Pull-off force of a rigid sphere from a plane

A rigid sphere of radius R, held to a rigid plane by short-range forces, comes off under a tension 2πRw, where w is the work of adhesion per unit area in the surrounding liquid. The steps below derive this result and give "short-range" a quantitative meaning. At each prompt marked "Predict", work out an answer before reading on.

1. Conventions and premises

The sphere lies above the plane, and both are immersed in a liquid. The symmetry axis passes through the centre of the sphere, normal to the plane. At a distance r from this axis the gap, measured normal to the plane, is h(r). The smallest gap is D = h(0).

Surface forces and pressures are positive when repulsive. The applied tension T is positive when it pulls the sphere away from the plane. The notation ∫[a, b] means an integral from a to b.

Premise 1, rigidity. Both bodies are smooth, have uniform surfaces and keep their shapes under load.

Premise 2, slow loading. The liquid is at rest and in equilibrium, at fixed temperature and chemical potentials, so the surface forces derive from a free energy. Gravity and the thermal motion of the sphere are left out.

Premise 3, the law for flat surfaces. Two flat half-spaces of the same materials, facing each other across a liquid film of thickness h, have a free energy W(h) per unit area. This function is continuous, has a piecewise continuous derivative and tends to zero as h → ∞. It takes its lowest value, −w with w > 0, at a gap h₀ that lies between 0 and R. Below h₀ there is one of two kinds of repulsion:

• a hard wall, which forbids gaps smaller than h₀;
• a soft core, in which W rises steadily and without bound as h decreases towards zero.

Beyond h₀ the function may have any shape that stays above −w, including barriers and shallower wells.

Premise 4, local additivity. Each element of the plane beneath the sphere feels the pressure that would act between flat surfaces at the local gap h(r). The force on the sphere is equal and opposite to the sum of these forces on the plane.

Premise 5, short range. The length

ℓ = (1/w) ∫[h₀, ∞] |W(h)| dh   (1)

is finite and much smaller than R.

Premises 4 and 5 together make up the Derjaguin approximation. The pull-off force Fₚ is defined as the largest tension under which the sphere can be in static equilibrium.

2. From energy to pressure

The pressure between flat surfaces, in excess of the bulk pressure of the liquid, is the decrease of free energy per unit increase of gap:

p(h) = −dW/dh.   (2)

The uniform bulk pressure exerts no net force on an immersed body and can be dropped. Integrating (2) from a gap D to infinity, where W vanishes, gives

∫[D, ∞] p(h) dh = W(D).   (3)

To separate the flat surfaces slowly, an outside agent supplies the tension −p per unit area. By (3), the net work per unit area from h₀ to infinity is −W(h₀) = w. This identifies w as the work of adhesion. Since liquid fills the opening gap, w belongs to the two solids and the liquid together.

Predict: does w fix the largest tensile stress between the flat surfaces?

It does not. Write h = h₀ + x and replace W(h₀ + x) by W(h₀ + 2x) for x > 0. The depth of the well stays the same, but every slope beyond h₀ doubles, and the largest tensile stress doubles with it. The force needed to separate two flat plates therefore depends on the shape of the law.

3. Adding up the rings

Divide the plane beneath the sphere into rings of radius r and width dr. Each has the area 2πr dr and a single value of the gap. By premise 4 the surface force on the sphere is

F(D) = ∫[0, R] p(h(r)) 2πr dr.   (4)

Let s = h − D be the height of the sphere's surface above its lowest point. Pythagoras' theorem gives (R − s)² + r² = R², so

r² = 2Rs − s².   (5)

Predict: how much area of the plane faces gaps between h and h + dh? Near the axis, does this area grow with h, shrink or stay constant?

Differentiating (5) gives r dr = (R − s) ds, and ds = dh at fixed D. The area is

2πr dr = 2π(R − s) dh.   (6)

For s ≪ R this is 2πR dh, whatever the value of h. Rings farther out are longer, but the surface above them is steeper, so a given interval of gap covers a narrower ring. The two changes compensate.

Insert (6) and (2) into (4):

F(D) = −2π ∫[0, R] (R − s) W′(D + s) ds,

where the prime denotes the derivative of W. Integrate by parts. The boundary term −2π(R − s)W(D + s) vanishes at s = R and equals −2πR W(D) at s = 0, so it contributes +2πR W(D). The derivative of R − s is −1, which leaves

F(D) = 2πR W(D) − 2π ∫[D, D + R] W(h) dh.   (7)

Equation (7) is the full ring sum. Premise 5 has not yet been used.

4. Using the short range

Predict: which term of (7) survives when the range of the forces is much smaller than the radius?

At D = h₀ the first term has the magnitude 2πRw. For any D ≥ h₀, definition (1) limits the magnitude of the second term to 2πwℓ, which is the fraction ℓ/R of 2πRw. Inside a soft core, the gaps between D and h₀ add to this limit at most 2π(h₀ − D) times the larger of w and |W(D)|. Dropping the second term by premise 5, and inside a soft core under the further condition h₀ − D ≪ R, gives the Derjaguin relation

F(D) = 2πR W(D).   (8)

The same relation follows if the sphere is replaced by the paraboloid h = D + r²/(2R), extended to all r. Then r dr = R dh, and (3) turns the ring sum into 2πR W(D) at once.

The force on the paraboloid is thus proportional to the energy per area of the flat surfaces. The paraboloid presents all gaps from D upwards at the same time, with equal area for equal intervals of gap, and so it carries out the integral (3). By (6), the sphere shares this property near the axis, where s ≪ R. Section 7 bounds the effect of the dropped term on the pull-off force.

5. Finding the largest tension

Away from a hard wall, equilibrium requires T + F(D) = 0. By (8), the tension that holds the sphere at the gap D is

T(D) = −2πR W(D).   (9)

The equilibrium is stable at fixed T if a small outward displacement makes the net force point inwards, that is, if dF/dD < 0. From (8) and (2),

dF/dD = −2πR p(D).   (10)

The sphere is therefore stable where the pressure on the axis is repulsive.

Let the sphere start without load in the deepest well of W, inside any barrier, and raise T slowly from zero.

Predict: at which gap does the sphere let go? Choose between the gap where W is zero, the gap where W is lowest, and the gap where the attractive stress is strongest.

Take a soft core first. Without load, (9) places the sphere at the gap inside the core where W(D) = 0, provided this gap satisfies h₀ − D ≪ R. There the repulsion of the inner rings balances the attraction of the outer ones. As T rises, D increases along the core, where p > 0 and the equilibrium is stable. The tension (9) reaches its largest value when W is lowest, at D = h₀.

Now take a hard wall. The sphere rests at D = h₀, and the wall pushes on its lowest point with a reaction N ≥ 0. The balance T + F(h₀) + N = 0 gives N = 2πRw − T. The reaction falls as the tension rises and reaches zero at T = 2πRw.

In both cases an equilibrium exists at T = 2πRw. None exists at a larger tension, because W ≥ −w implies

T + F(D) ≥ T − 2πRw > 0

at every gap where (8) applies. Section 7 extends this limit on the tension to all allowed gaps, to within the fraction ℓ/R. The net force then points outwards along the whole path, and the sphere leaves. Under premises 1 to 5,

Fₚ = 2πRw.   (11)

The sphere lets go at the gap where W is lowest. The depth of that minimum enters (11), while its position and the shape of W do not.

The three gaps of the prompt can be told apart with the soft-core law

W(h) = (w/3)[(h₀/h)⁸ − 4(h₀/h)²],

p(h) = [8w/(3h₀)] [(h₀/h)⁹ − (h₀/h)³].

The unloaded sphere rests where (h₀/D)⁶ = 4, at D = 0.794 h₀. It lets go at D = h₀, where the pressure on the axis is zero. The attractive stress is strongest where dp/dh = 0, at h = 3^(1/6) h₀ = 1.20 h₀. At that value of D, the tension (9) has already fallen to 0.847 Fₚ.

Compared with the attractive stress −p between flat surfaces, the tension T that holds the sphere peaks at a smaller gap. The plot shows both for this soft-core law, T in units of Fₚ and −p in units of w/h₀, with the stress drawn as zero where the pressure is repulsive. The tension rises from zero at D = 0.794 h₀ to its maximum at h₀, just where the pressure on the axis turns attractive, so the strongest stress, at 1.20 h₀, lies on the falling, unstable branch of T(D).

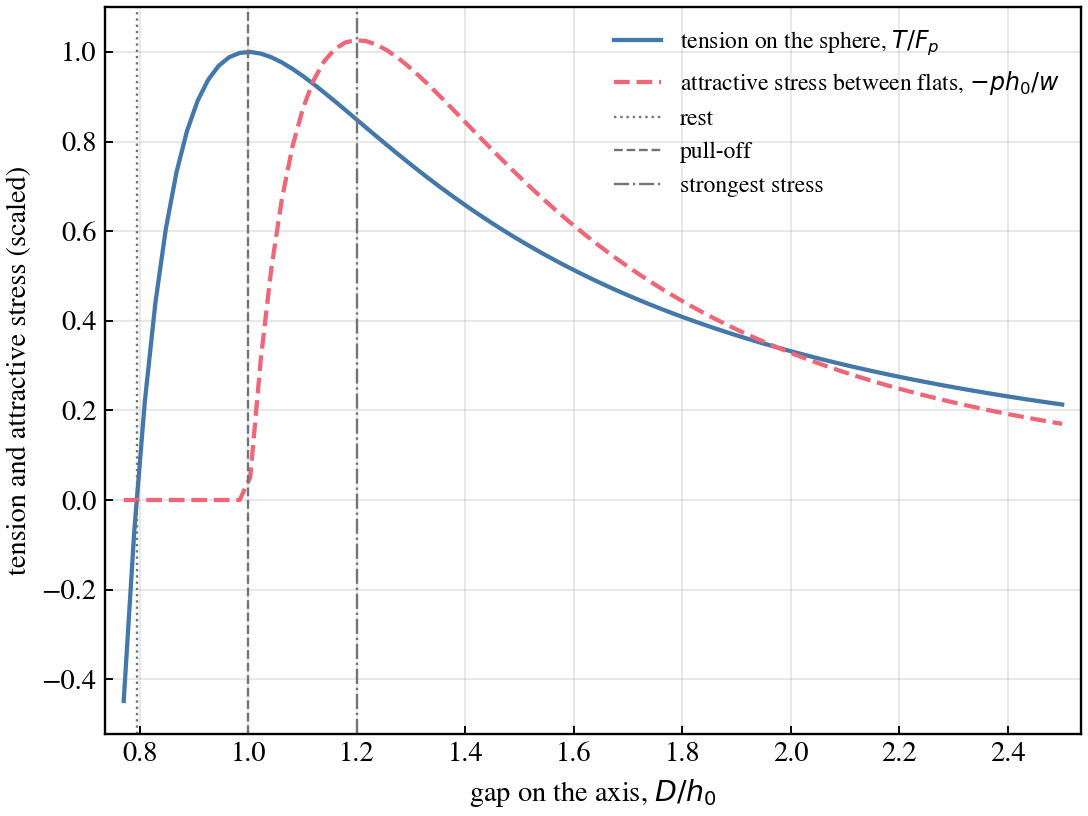

6. What the shape of the law changes

Consider three attractive laws with a hard wall at h₀ and the same w. Put x = h − h₀, and let b be a range much smaller than R. For the paraboloid in contact with the wall, x = r²/(2R).

Constant stress. Let W = −w(1 − x/b) for x < b and W = 0 beyond. The tensile stress w/b acts on a disc with r² < 2Rb, whose area is 2πRb. The total attraction is (w/b)(2πRb) = 2πRw.

Exponential law. Let W = −w exp(−x/b). The tensile stress is (w/b) exp(−x/b), and the total attraction is

2πR ∫[0, ∞] (w/b) exp(−x/b) dx = 2πRw.

Inverse-square law. Let W = −w h₀²/h². The tensile stress is 2w h₀²/h³, and the total attraction is

2πR ∫[h₀, ∞] (2w h₀²/h³) dh = 2πRw.

The first case displays the cancellation: halving the range doubles the stress and halves the area on which it acts.

Predict: is the work needed to remove the sphere also the same for the three laws?

That work is the integral of −F over the path. From (8),

U = −2πR ∫[h₀, ∞] W(D) dD.

For a law with W ≤ 0 at all allowed gaps, (1) turns this into U = 2πRwℓ. The three laws have ℓ = b/2, b and h₀, so their works of removal are πRwb, 2πRwb and 2πRwh₀. Equal pull-off forces are compatible with different binding energies.

Next let a repulsion of longer range give W a barrier of height W₁ > 0 at a gap h₁ > h₀. Flat plates need the work w + W₁ per unit area to reach the top of this barrier.

Predict: does the pull-off force become 2πR(w + W₁)?

Split the ring sum at h₁, with the sphere at D = h₀. The rings with gaps between h₀ and h₁ contribute

2πR[W(h₀) − W(h₁)] = −2πR(w + W₁).

The rings with gaps beyond h₁ act at the same time and, by (3), contribute +2πRW₁. The sum is −2πRw. Equation (11) stands, with w measured from the bottom of the well to the energy at infinite separation.

7. Two checks on the approximation

The first check keeps premise 4 and restores the term dropped from (7). For D ≥ h₀, the inequality −W ≤ w and definition (1) give

−F(D) ≤ 2πw(R + ℓ).

For D < h₀, inside a soft core, split the integral in (7) at h₀. Since W decreases between D and h₀, that part is at most (h₀ − D)W(D). The rest is at most wℓ. Hence

−F(D)/(2π) ≤ −(R − h₀ + D)W(D) + wℓ ≤ w(R + ℓ),

where the last step uses −W ≤ w and 0 < R − h₀ + D < R. The same upper limit thus holds at every gap. At D = h₀, equation (7) also gives −F ≥ 2πw(R − ℓ). The largest tension of the full ring sum lies between these limits:

1 − ℓ/R ≤ Fₚ/(2πRw) ≤ 1 + ℓ/R.   (12)

The second check tests premise 4 on a law that can be summed without it. Let volume elements dV₁ and dV₂ of the two bodies, a distance q apart, have the energy −(A/π²) dV₁dV₂/q⁶. The coefficient A is the Hamaker constant for interaction across the liquid.

The integral of 1/q⁶ over a plane at distance ζ is π/(2ζ⁴). Integrating this over ζ from z to infinity gives π/(6z³). A unit volume at height z above a half-space therefore has the energy −A/(6πz³). A further integration, over z from h to infinity, gives the law for flat surfaces:

W(h) = −A/(12πh²).   (13)

For this law, (8) predicts F = −AR/(6D²).

Predict: will the direct sum over the sphere differ from this prediction by a fraction of order D/R or of order √(D/R)?

By (5), the slice of the sphere at height s above its lowest point has the area πs(2R − s). The energy of the sphere is then

−(A/6) ∫[0, 2R] s(2R − s)/(D + s)³ ds.

The force is minus its derivative with respect to D:

F = −(A/2) ∫[0, 2R] s(2R − s)/(D + s)⁴ ds.

With t = D + s the numerator becomes (t − D)(D + 2R − t), and the integrand is a sum of powers of t. The integral equals 4R³/[3D²(D + 2R)²], so

F = −[AR/(6D²)] / [1 + D/(2R)]².   (14)

For comparison, inserting (13) into the full ring sum (7) gives −[AR/(6D²)]/(1 + D/R). For D ≪ R, both correction factors expand as 1 − D/R + …, so the difference from (8) is of order D/R. For this law the ring sum agrees with the direct sum through that order.

8. The limit of small, stiff particles

Now relax premise 1. Treat both bodies as isotropic, linearly elastic half-spaces loaded normal to their surfaces, with Young's moduli E₁, E₂ and Poisson's ratios ν₁, ν₂. Define

1/E* = (1 − ν₁²)/E₁ + (1 − ν₂²)/E₂.

By Boussinesq's solution for a point load, a repulsive force p dS acting on an element of area dS widens the gap at a distance q along the surface by p dS/(πE*q). Adding these displacements to the paraboloid gives

h(r) = D + r²/(2R) + [1/(πE*)] ∫ (p/q) dS.   (15)

The integral covers the plane, and p includes the reaction of a hard wall where there is one. Here D is the gap that the undeformed surfaces would have on the axis.

Predict: at fixed materials and fixed adhesion law, is a small sphere or a large sphere closer to the rigid limit?

Let b be a length that sets the scale of the law. Measure gaps in units of b, lateral distances in units of √(Rb) and pressures in units of w/b. Write the scaled gaps as H = h/b and Δ = D/b, the scaled radius as ρ, and the scaled p, q and dS as P, Q and dΣ. The integral in (15) carries the factor (w/b)√(Rb). Dividing (15) by b gives

H = Δ + ρ²/2 + [μ^(3/2)/π] ∫ (P/Q) dΣ,

where

μ = [Rw²/(E*²b³)]^(1/3)   (16)

is the Tabor parameter. The force becomes F = (w/b)(Rb) ∫ P dΣ = Rw ∫ P dΣ.

For a given shape of the law, Fₚ/(Rw) is therefore a function of μ. Take the solution to vary continuously with μ as μ → 0. In that limit the elastic term disappears, the gap is the rigid paraboloid, and Fₚ/(Rw) tends to 2π. Since μ is proportional to R^(1/3) and to E*^(−2/3), small spheres approach this limit when both bodies are stiff, provided R remains much larger than ℓ.

The Derjaguin–Muller–Toporov (DMT) model of this limit is taken here in the following form. A contact circle of radius a carries the Hertz repulsion 4E*a³/(3R), and the attraction from outside the circle keeps its rigid value 2πRw. The balance of forces reads

T = 2πRw − 4E*a³/(3R).

The tension is largest at a = 0, so the DMT pull-off force is again (11).

For a soft core, or for a hard wall at pull-off, where N = 0, the size of the deformation at first order follows by inserting the pressure of the rigid solution into the last term of (15). On the axis q = r and dS = 2πr dr, so the combined displacement of the two surfaces there, positive when they move apart, is

u₀ = (2/E*) ∫[0, ∞] p(h(r)) dr.   (17)

9. Illustration: a silica particle on silica in water

Take a particle of diameter 50 nm, so that R = 25 nm. Represent the silica–water–silica system by a model with a hard wall at h₀ and, for h ≥ h₀,

W(h) = −A/(12πh²) + B exp(−h/λ).   (18)

The first term is the attraction (13). The second represents the repulsion of the electrical double layers. The assumed parameters are A = 10⁻²⁰ J, h₀ = 0.3 nm, B = 0.2 mJ/m² and λ = 3 nm. For both solids, assume a Young's modulus E = 70 GPa and a Poisson's ratio ν = 0.2. All results below belong to this model.

At the wall, the attraction contributes −2.95 mJ/m² to W and the repulsion contributes +0.181 mJ/m². Hence

w = A/(12πh₀²) − B exp(−h₀/λ) = 2.77 mJ/m².

Predict: what must be checked before this value is used in (11)?

Premise 3 requires W to be lowest at the wall. Beyond hₓ = √[A/(12πw)] = 0.310 nm, the attractive term alone lies above −w, and the repulsion raises W further. Between h₀ and hₓ, the attractive stress A/(6πh³) is at least 17.9 MPa, while the repulsive stress is below B/λ = 0.0667 MPa, so W rises throughout this interval. The wall is therefore the lowest point. The law also has a barrier, of height W₁ = 0.045 mJ/m² at h₁ = 2.69 nm, which by section 6 is not added to w.

Premise 5 is checked by integrating the magnitudes of the two terms of (18) separately:

ℓ ≤ [A/(12πh₀) + Bλ exp(−h₀/λ)]/w = 0.52 nm.

By (12), the pull-off force of the full ring sum differs from 2πRw by at most 2.1 %. Evaluating (7) at the wall gives an attraction that is 0.48 % below 2πRw, inside this bound.

For rigidity, E* = E/[2(1 − ν²)] = 36.5 GPa. With b = h₀, equation (16) gives μ = 0.017. At pull-off the wall reaction vanishes and (17) applies. In it, put h = h₀ + r²/(2R) and use ∫[0, ∞] (1 + y²)⁻³ dy = 3π/16 for the attraction and the Gaussian integral for the repulsion:

u₀ = −A√(2Rh₀)/(16E*h₀³) + [B/(E*λ)] √(2πRλ) exp(−h₀/λ).

At pull-off, the surfaces bulge towards each other on the axis by a total of 2.4 pm, which is 0.81 % of h₀.

With these checks made, equation (11) gives the pull-off force of the model particle:

Fₚ = 2π × 25 nm × 2.77 mJ/m² = 0.435 nN.